# Worked problem: a cold sodium pair turning near a laser-induced crossing

## Problem

Two sodium atoms, each of mass $m$ = 22.99 amu, collide in a laser field. Their radial motion, with reduced mass $\mu=m/2$, involves two channels. Channel 1 is the pair in its ground state. Channel 2 is the pair with one atom excited, its potential lowered by the energy of one laser photon. The two potentials cross at the separation $R_c$. With $z=R-R_c$ and energies measured from the crossing, take for all $z$

$$V_1=-F_1z,\qquad V_2=-F_2z,\qquad V_{12}=a=\tfrac12\hbar\Omega ,$$

where $\Omega$ is a constant Rabi frequency. The model uses the rotating-wave approximation and contains no spontaneous emission. Both forces are repulsive, with the assumed values $F_1/h$ = 4 MHz/nm and $F_2/h$ = 36 MHz/nm, so the numerical results are those of this model.

The pair comes in on channel 1 with energy $E$, and $P$ is the probability that it leaves on channel 2. Without coupling, channel $j$ has its turning point at $z_j=-E/F_j$. The pair therefore passes the crossing twice if $E>0$, turns at the crossing if $E=0$, and turns before reaching it if $E<0$.

**(a)** Reduce the collision to the parabolic model $H=(\kappa t^2-\epsilon)\sigma_z+a\sigma_x$, and find its time and energy scales.

**(b)** For $\Omega/2\pi$ = 2 MHz, find $P$ to lowest order in the coupling at $E=0$ and at $E/k_B=\pm$0.5 mK. Locate the first maximum and the first zero of $P(E)$.

**(c)** For $E=0$ and $\Omega/2\pi$ = 200 MHz, find $P$ to leading order in the adiabatic limit. Find the two neighbouring Rabi frequencies at which this result vanishes.

## Solution

### (a) Reduction to the parabolic model

In the momentum representation $z=i\hbar\,d/dp$, and the stationary Schrödinger equation for the channel wave functions $\varphi_j(p)$ is of first order:

$$i\hbar F_j\frac{d\varphi_j}{dp}=\left(\frac{p^2}{2\mu}-E\right)\varphi_j+a\varphi_k ,\qquad k\ne j .$$

The force changes the momentum at the rate $F_j$, so $F_j|\varphi_j|^2$ is the probability current along the $p$ axis in channel $j$. Incoming waves correspond to $p\to-\infty$ and outgoing waves to $p\to+\infty$. Introduce current amplitudes $b_j$ and a variable $t$ with the dimension of time:

$$b_j=\sqrt{F_j}\,\varphi_j,\qquad p=Ft,\qquad F=\sqrt{F_1F_2}.$$

The equations become

$$i\hbar\frac{db_j}{dt}=\frac{F}{F_j}\left(\frac{F^2t^2}{2\mu}-E\right)b_j+a\,b_k .$$

The mean of the two diagonal coefficients gives both amplitudes the same phase and is dropped. With $\sigma_z=+1$ for channel 1, what remains is $i\hbar\,db/dt=Hb$ with

$$H=(\kappa t^2-\epsilon)\sigma_z+a\sigma_x,\qquad \kappa=\frac{\gamma F^2}{2\mu},\qquad \epsilon=\gamma E,\qquad \gamma=\frac{F_2-F_1}{2F}. \tag{1}$$

The initial condition is $|b_1(-\infty)|=1$, $b_2(-\infty)=0$, and $P=|b_2(+\infty)|^2$. Since $t$ is a rescaled momentum, no common classical trajectory for the two channels has been assumed.

The diabatic levels $\pm(\kappa t^2-\epsilon)$ cross at $t=\pm\sqrt{\epsilon/\kappa}$ when $E>0$. At $E=0$ they touch at $t=0$ without crossing, which is called level glancing.

Define $c=2\kappa/\hbar$, the time scale $\tau=c^{-1/3}$ and $s=t/\tau$. Because $\kappa\tau^3/\hbar=1/2$,

$$i\frac{db}{ds}=\left[\tfrac12(s^2-\eta)\sigma_z+g\sigma_x\right]b, \tag{2}$$

with the two dimensionless parameters

$$g=\frac{a\tau}{\hbar}=\frac{\Omega\tau}{2},\qquad \eta=\frac{2\epsilon\tau}{\hbar}=\frac{E}{E_0},\qquad\text{where}\quad E_0=\frac{\hbar}{2\gamma\tau}.$$

The data give $\mu$ = 1.91 × 10⁻²⁶ kg, $F$ = 7.95 × 10⁻¹⁸ N and $\gamma$ = 1.33. Hence

- $\kappa=\gamma F^2/2\mu$ = 2.21 × 10⁻⁹ J/s²,
- $\tau=(\hbar/2\kappa)^{1/3}$ = 2.88 ns,
- $E_0$ = 1.37 × 10⁻²⁶ J, or $E_0/k_B$ = 0.995 mK.

### (b) Weak coupling: the Airy limit

Remove the diagonal terms of Eq. (2) by writing

$$b_1=A_1e^{-i\Phi/2},\qquad b_2=A_2e^{i\Phi/2},\qquad \Phi(s)=\frac{s^3}{3}-\eta s .$$

The new amplitudes obey

$$i\frac{dA_1}{ds}=g\,e^{i\Phi}A_2,\qquad i\frac{dA_2}{ds}=g\,e^{-i\Phi}A_1 .$$

For $g\ll1$ at fixed $\eta$, the lowest order follows from setting $A_1=1$ in the second equation. The Airy function has the representation $\mathrm{Ai}(y)=(2\pi)^{-1}\int_{-\infty}^{\infty}e^{i(s^3/3+ys)}\,ds$ and is real for real $y$, so

$$A_2(+\infty)=-ig\int_{-\infty}^{\infty}e^{-i(s^3/3-\eta s)}\,ds=-2\pi i\,g\,\mathrm{Ai}(-\eta).$$

The transfer probability is

$$P=4\pi^2g^2\,\mathrm{Ai}^2(-\eta)=\left(\frac{2\pi a}{\hbar}\right)^2c^{-2/3}\,\mathrm{Ai}^2\!\left(-\frac{2\epsilon\,c^{-1/3}}{\hbar}\right). \tag{3}$$

Here $\Omega$ = 1.26 × 10⁷ s⁻¹, so $g=\Omega\tau/2$ = 0.0181 and $4\pi^2g^2$ = 0.0129. Equation (3) gives:

| $E/k_B$ (mK) | $z_1$ (nm) | $\eta$ | $\mathrm{Ai}(-\eta)$ | $P$ |
|---|---|---|---|---|
| −0.5 | 2.60 | −0.503 | 0.231 | 6.90 × 10⁻⁴ |
| 0 | 0 | 0 | 0.355 | 0.00163 |
| +0.5 | −2.60 | 0.503 | 0.476 | 0.00293 |

In the first row the transfer takes place although the crossing lies in the classically forbidden region of both channels.

The first maximum of $\mathrm{Ai}^2(-\eta)$ is at the first zero of $\mathrm{Ai}'(-\eta)$, $\eta$ = 1.019. This corresponds to $E/k_B$ = 1.01 mK, where $P$ = 0.00371. The turning point of channel 1 then lies 5.28 nm inside the crossing. The first zero of $P$ is at $\eta$ = 2.338, or $E/k_B$ = 2.33 mK.

For $\eta\gg1$ the asymptotic form $\mathrm{Ai}(-\eta)\simeq\pi^{-1/2}\eta^{-1/4}\sin(\tfrac23\eta^{3/2}+\tfrac\pi4)$ turns Eq. (3) into

$$P\simeq4P_{\rm LZ}\sin^2\!\left(\tfrac23\eta^{3/2}+\tfrac\pi4\right),\qquad P_{\rm LZ}=\frac{\pi g^2}{\sqrt\eta}.$$

At the crossings $s=\pm\sqrt\eta$ the level separation changes at the rate $|\Phi''|=2\sqrt\eta$. Thus $P_{\rm LZ}$ is the lowest order of the Landau-Zener probability $1-\exp(-2\pi g^2/|\Phi''|)$ for one passage. The zeros of $P$ come from interference between transfer on the way in and transfer on the way out, which are separated by the phase $|\Phi(\sqrt\eta)-\Phi(-\sqrt\eta)|=\tfrac43\eta^{3/2}$. As the crossings merge, $P_{\rm LZ}$ diverges, whereas Eq. (3) stays finite.

The transfer probability rises smoothly from a tail at $E<0$, where the crossing is classically forbidden, and peaks not at $E=0$ but at $E/k_B$ = 1.01 mK. Beyond this maximum the two passages interfere, so $P$ oscillates with slowly decreasing height and first vanishes at 2.33 mK. The curve is Eq. (3) as a function of the collision energy, at the fixed Rabi frequency $\Omega/2\pi$ = 2 MHz.

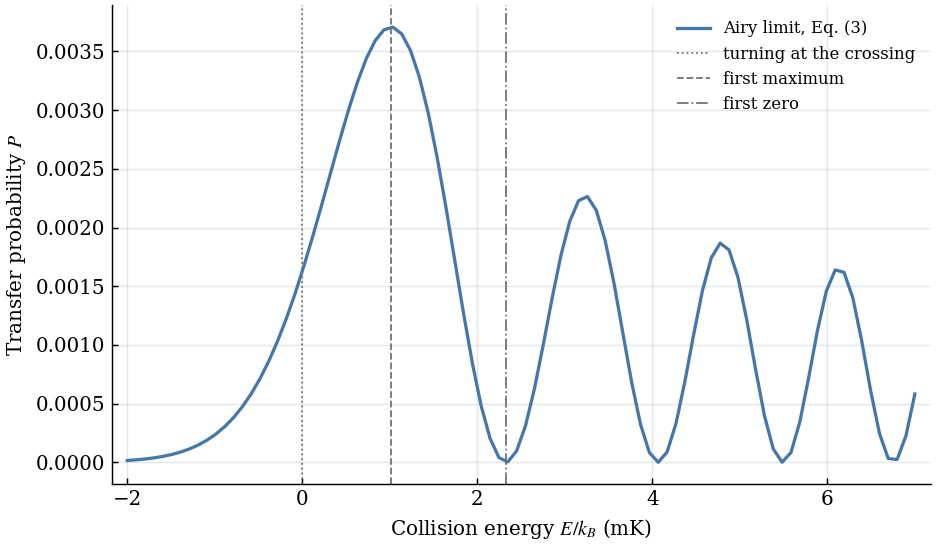

### (c) Strong coupling: level glancing

Now $\Omega$ = 1.26 × 10⁹ s⁻¹ and $g$ = 1.81. At $\eta=0$, Eq. (3) would give 16.3, which exceeds unity, so we work in the adiabatic basis. The eigenvalues $\pm w$ of the matrix in Eq. (2) and its mixing angle $\theta$ are given by

$$w=\sqrt{\tfrac14s^4+g^2},\qquad \tan\theta=\frac{2g}{s^2},\qquad \frac{d\theta}{ds}=-\frac{4gs}{s^4+4g^2}.$$

Since $\theta\to0$ at both ends, channel 1 is the upper adiabatic state both before and after the collision. The transfer probability $P$ therefore equals the probability of a non-adiabatic transition. The substitution $s=\sqrt{2g}\,u$ brings Eq. (2) to the form $i\,db/du=\sqrt2\,g^{3/2}(u^2\sigma_z+\sigma_x)b$, so the adiabatic limit is $g^{3/2}\gg1$.

We use the Dykhne-Davis-Pechukas formula in its form for several complex zeros. It applies to a real symmetric two-level Hamiltonian that is analytic in time, has a gap on the whole real axis and has a mixing angle with limits at $\pm\infty$. To leading order in the adiabatic limit,

$$P\simeq\Big|\sum_k\Gamma_k\,e^{iD(s_k)}\Big|^2,\qquad D(s)=2\int_0^s w\,ds',\qquad \Gamma_k=2i\,\operatorname*{Res}_{s=s_k}\frac{d\theta}{ds}. \tag{4}$$

The sum runs over those zeros of $w^2$ in the upper half-plane, required to be simple, that lie on the level line of $\operatorname{Im}D$ nearest the real axis.

The upper half-plane contains two zeros, both simple:

$$s_1=\sqrt{2g}\,e^{i\pi/4},\qquad s_2=\sqrt{2g}\,e^{3i\pi/4}.$$

On the ray $s=s_kv$ with $0\le v\le1$ we have $w=g\sqrt{1-v^4}$. Therefore

$$D(s_k)=2gs_kC,\qquad C=\int_0^1\sqrt{1-v^4}\,dv=\tfrac14B\!\left(\tfrac14,\tfrac32\right),$$

where $B$ is Euler's beta function and $C$ = 0.8740. Inserting the two zeros gives

$$D(s_1)=x(1+i),\qquad D(s_2)=x(-1+i),\qquad x=2Cg^{3/2}=\sqrt2\,C\,\frac{a^{3/2}}{\hbar\kappa^{1/2}},$$

with $\sqrt2\,C$ = 1.236. The imaginary parts are equal, so both zeros contribute with the same magnitude.

The residue of $d\theta/ds$ at $s_k$ is $-4gs_k/4s_k^3=-g/s_k^2$. With $s_1^2=2ig$ and $s_2^2=-2ig$, this gives $\Gamma_1=-1$ and $\Gamma_2=+1$. The sum in Eq. (4) is $e^{-x}(e^{-ix}-e^{ix})=-2ie^{-x}\sin x$, and

$$P\simeq4e^{-2x}\sin^2x . \tag{5}$$

For the given field $x$ = 4.25, the envelope is $4e^{-2x}$ = 8.1 × 10⁻⁴, and $\sin^2x$ = 0.80. The leading-order result is $P\simeq$ 6.5 × 10⁻⁴.

Equation (5) vanishes when the contributions of the two zeros cancel, at $x=n\pi$ with $n$ a positive integer. The corresponding Rabi frequencies are

$$\Omega_n=\frac{2}{\tau}\left(\frac{n\pi}{2C}\right)^{2/3}.$$

The two that enclose the given field are $\Omega_1/2\pi$ = 163 MHz and $\Omega_2/2\pi$ = 259 MHz.

At $E=0$ the transfer thus grows as $\Omega^2$ for weak coupling, by Eq. (3), and oscillates for strong coupling under an envelope that falls exponentially in $\Omega^{3/2}$, by Eq. (5). The probability found here is smaller than the value 0.00163 found at $E=0$ in part (b), although the Rabi frequency is 100 times as large.